# Current through two traps in series

Two traps in a gate oxide form a leakage path when an electron can enter the first from the cathode, hop to the second and leave for the anode. This page derives the steady current of such a path twice, from a master equation and from the duration of one transport cycle. It then sets out what each route assumes and applies the result to a model of two oxygen vacancies in HfO₂.

## Model and result

Trap 1 lies nearer the cathode and trap 2 nearer the anode. The elementary charge is $q>0$, the magnitude of the mean current is $I$, and $J=I/q$ is the number of electrons passing per unit time. The premises are:

1. **Single occupancy.** Each trap holds at most one electron. The state is written $n_1n_2$ and takes the values 00, 10, 01 and 11.
2. **Three moves.** An electron enters an empty trap 1 at rate $a$, hops from a filled trap 1 to an empty trap 2 at rate $b$, and exits from a filled trap 2 at rate $c$.
3. **No back-flow.** The three reverse moves have zero rate.
4. **No memory.** The rates are positive constants. An allowed move of rate $k$ occurs in a short interval $dt$ with probability $k\,dt$, whatever happened before.
5. **No repulsion.** The entry rate does not depend on $n_2$, and the exit rate does not depend on $n_1$.

Under these premises, for any ratio of the rates,

$$
\frac{I}{q}=\left[\frac1a+\frac1b+\frac1c-\frac1{a+c}\right]^{-1}. \tag{1}
$$

Strong repulsion is represented by replacing premise 5 with a ban on state 11: no electron enters while trap 2 is filled. We call this the *blocked* path and keep the rates $a$, $b$ and $c$ for the remaining transitions. Its current is

$$
\frac{I_B}{q}=\left[\frac1a+\frac1b+\frac1c\right]^{-1}. \tag{2}
$$

## Route 1: stationary master equation

### Equations of motion

Consider an ensemble of identical paths, and let $P_{n_1n_2}$ be the probability of each state. The premises allow five transitions:

| Transition | Move | Rate |
|---|---|---|
| 00 → 10 | entry | $a$ |
| 10 → 01 | hop | $b$ |
| 01 → 00 | exit | $c$ |
| 01 → 11 | entry | $a$ |
| 11 → 10 | exit | $c$ |

Each probability changes by its gains minus its losses:

$$
\begin{aligned}
\dot P_{00}&=-aP_{00}+cP_{01},\\
\dot P_{10}&=aP_{00}-bP_{10}+cP_{11},\\
\dot P_{01}&=bP_{10}-(a+c)P_{01},\\
\dot P_{11}&=aP_{01}-cP_{11}.
\end{aligned} \tag{3}
$$

Every state can be reached from every other. A finite Markov chain in continuous time with this property has a unique stationary distribution and approaches it from any initial state.

### The current

The mean occupations are $\langle n_1\rangle=P_{10}+P_{11}$ and $\langle n_2\rangle=P_{01}+P_{11}$. Adding the corresponding lines of (3) gives

$$
\frac{d\langle n_1\rangle}{dt}=a(P_{00}+P_{01})-bP_{10},\qquad
\frac{d\langle n_2\rangle}{dt}=bP_{10}-c(P_{01}+P_{11}).
$$

The terms on the right are the entry, hop and exit fluxes. In the stationary state both derivatives vanish, so the three fluxes are equal and we may take $J=bP_{10}$.

### Solution

Set the left sides of (3) to zero. The third line gives $P_{01}$ in terms of $J$, and the first and fourth then give $P_{00}$ and $P_{11}$:

$$
P_{10}=\frac Jb,\quad
P_{01}=\frac{J}{a+c},\quad
P_{00}=\frac{cJ}{a(a+c)},\quad
P_{11}=\frac{aJ}{c(a+c)}. \tag{4}
$$

The second line is then satisfied, because $aP_{00}+cP_{11}=J$. The four probabilities sum to one, which fixes $J$:

$$
\frac1J=\frac1b+\frac{1+c/a+a/c}{a+c}
=\frac1b+\frac{a^2+ac+c^2}{ac(a+c)}. \tag{5}
$$

Since $a^2+ac+c^2=(a+c)^2-ac$, the last fraction equals $1/a+1/c-1/(a+c)$. This proves (1).

For the blocked path, state 11 and its two transitions are removed, leaving the ring 00 → 10 → 01 → 00. Stationarity requires $aP_{00}=bP_{10}=cP_{01}=J_B$, where $J_B=I_B/q$. Normalisation gives $J_B(1/a+1/b+1/c)=1$, which is (2).

## Route 2: duration of one cycle

### Dividing the history into cycles

Follow a single path in time and cut its history at each hop. Immediately after a hop the state is 01. By premise 4 the future from that instant is independent of the past, so the intervals between successive hops are independent and identically distributed. Call such an interval $T$.

By the strong law of large numbers, the time taken by $N$ cycles, divided by $N$, tends to $\langle T\rangle$. The numbers of entries and of exits each differ from the number of hops by at most one, because a trap stores at most one electron. The long-time current is therefore

$$
J=\frac1{\langle T\rangle}. \tag{6}
$$

### Structure of a cycle

Starting from 01, the next hop needs two events: trap 1 must fill and trap 2 must empty. Let their waiting times, both counted from the last hop, be $T_a$ and $T_c$. By premise 5 they are independent. By premise 4 the probabilities that they exceed $t$ are

$$
S_a(t)=e^{-at},\qquad S_c(t)=e^{-ct}.
$$

By premises 2 and 3, trap 1 stays filled once it has filled, and trap 2 stays empty once it has emptied, until the next hop. State 10 is thus reached at the later of the two times. The hop follows after a further wait $T_b$ with mean $1/b$:

$$
T=\max(T_a,T_c)+T_b. \tag{7}
$$

### Mean duration

The larger of two times is at most $t$ when both are at most $t$, which has probability $(1-S_a)(1-S_c)$. The mean of a non-negative random time is the integral of the probability that it exceeds $t$. Hence

$$
\begin{aligned}
\langle\max(T_a,T_c)\rangle
&=\int_0^\infty\left[1-(1-S_a)(1-S_c)\right]dt\\
&=\int_0^\infty\left[e^{-at}+e^{-ct}-e^{-(a+c)t}\right]dt\\
&=\frac1a+\frac1c-\frac1{a+c}.
\end{aligned} \tag{8}
$$

Adding $1/b$ and using (6) proves (1) again.

On the blocked path the wait for entry starts when trap 2 has emptied. The three waits are consecutive, $T=T_c+T_a+T_b$, and taking the mean gives (2).

The identity $\max(T_a,T_c)=T_a+T_c-\min(T_a,T_c)$ shows what the last term of (1) means. It is $\langle\min(T_a,T_c)\rangle=1/(a+c)$, the mean time per cycle during which the waits for entry and exit run together. Blocking removes this overlap.

### Recovering the probabilities

At time $t$ after a hop, the path is still in the same cycle and in state 01, 00 or 11 with probability $S_aS_c$, $S_a(1-S_c)$ or $(1-S_a)S_c$, respectively. Integration over $t$ gives the mean times per cycle spent in these states:

$$
\tau_{01}=\frac1{a+c},\qquad
\tau_{00}=\frac{c}{a(a+c)},\qquad
\tau_{11}=\frac{a}{c(a+c)}.
$$

The mean time in state 10 is $1/b$. By the renewal–reward theorem, dividing each by $\langle T\rangle$ gives the long-time fraction spent in that state. These fractions equal the ensemble probabilities (4).

## What each route assumes

Both routes use single occupancy, the three moves and parameters that do not change with time. The current is that of one existing pair of traps at fixed bias.

**Route 1 uses the absence of memory for every move.** This premise lets the four probabilities obey the closed equations (3). Independence of entry and exit is not needed for the method, since each transition may have its own rate. Give 01 → 11 the rate $a'$ and 11 → 10 the rate $c'$. The balances become $aP_{00}=cP_{01}$, $(a'+c)P_{01}=J$ and $c'P_{11}=a'P_{01}$, and normalisation gives

$$
\frac1J=\frac1b+\frac{1+c/a+a'/c'}{a'+c}. \tag{9}
$$

This covers partial repulsion. It reduces to (1) for $a'=a$, $c'=c$ and to (2) for $a'=0$. The absence of back-flow enters through the list of transitions, where reverse moves would add terms to (3).

**Route 2 uses a fresh start at every hop.** The cycles must be independent and identically distributed, with a finite mean. The absence of back-flow enters in (7), which requires that a completed entry or exit is not undone. The absence of repulsion enters in the product of probabilities in (8). Exponential waiting times are not needed until that integral is evaluated. For independent $T_a$ and $T_c$ with any distributions of finite mean,

$$
\frac1J=\langle T_a\rangle+\langle T_b\rangle+\langle T_c\rangle-\int_0^\infty S_a(t)S_c(t)\,dt. \tag{10}
$$

Equation (1) therefore holds for any distribution of the hop time with mean $1/b$. Its last term does depend on the distributions for entry and exit: fixed waits of $1/a$ and $1/c$ give an overlap $\min(1/a,1/c)$, which exceeds $1/(a+c)$. Equation (2) contains no overlap and holds for any distributions with means $1/a$, $1/b$ and $1/c$.

## Fast entry: two vacancies in HfO₂

Combining two terms of (1) gives

$$
\frac1J=\frac1b+\frac1c+\frac{c}{a(a+c)}.
$$

As $a\to\infty$, both (1) and (2) tend to $I_\infty=qbc/(b+c)$. The extra time per cycle is of second order in $1/a$ without repulsion and of first order with blocking. For any rates, (1), (2) and (4) give

$$
\frac{I}{I_B}=1+\frac{J}{a+c}=1+P_{01}. \tag{11}
$$

By (4) and (5), $1/P_{01}=(a+c)/b+1+c/a+a/c$. This exceeds 3 because $c/a+a/c\ge2$, so $1<I/I_B<4/3$.

As a model of two oxygen vacancies in an HfO₂ layer of thickness $L$ = 6 nm, take two such traps at assumed distances $x_1$ = 1.6 nm and $x_2$ = 3.7 nm from the cathode. Assume that a forward move over a distance $d$ has the rate $\nu e^{-d/\lambda}$, with an assumed prefactor $\nu$ = 10¹² s⁻¹ and an assumed decay length $\lambda$ = 0.2 nm. The numbers that follow belong to this model.

The distances $x_1$, $x_2-x_1$ and $L-x_2$ give $a$ = 3.35 × 10⁸ s⁻¹, $b$ = 2.75 × 10⁷ s⁻¹ and $c$ = 1.01 × 10⁷ s⁻¹. Entry is more than ten times faster than either other move, and $I_\infty$ = 1.187 pA.

| Quantity | No repulsion | Blocked |
|---|---|---|
| Current (pA) | 1.186 | 1.161 |
| $P_{00}$ | 6.47 × 10⁻⁴ | 0.0216 |
| $P_{10}$ | 0.269 | 0.263 |
| $P_{01}$ | 0.0214 | 0.715 |
| $P_{11}$ | 0.709 | 0 |
| $\langle n_1+n_2\rangle$ | 1.71 | 0.978 |

The current without repulsion exceeds the blocked current by 2.14 %, as (11) requires. The stored charge differs by the larger factor 1.75. Without repulsion, fast entry refills trap 1 while trap 2 is still occupied, and (4) gives $\langle n_1+n_2\rangle\to1+b/(b+c)$ as $a\to\infty$. The blocked pair holds one electron in the same limit, while carrying the same current.

The plot below shows the currents (1) and (2) as the entry rate $a$ is varied, with $b$ = 2.75 × 10⁷ s⁻¹ and $c$ = 1.01 × 10⁷ s⁻¹ held fixed. The curves merge for slow entry and differ most, in relative terms, when $a$ is comparable to $c$. For fast entry the path without repulsion approaches $I_\infty$ sooner than the blocked path, and at the model's $a$ = 3.35 × 10⁸ s⁻¹ both are close to this limit.

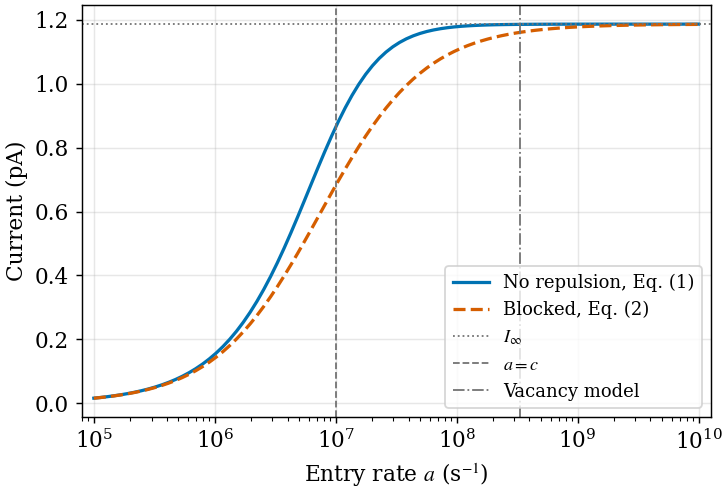

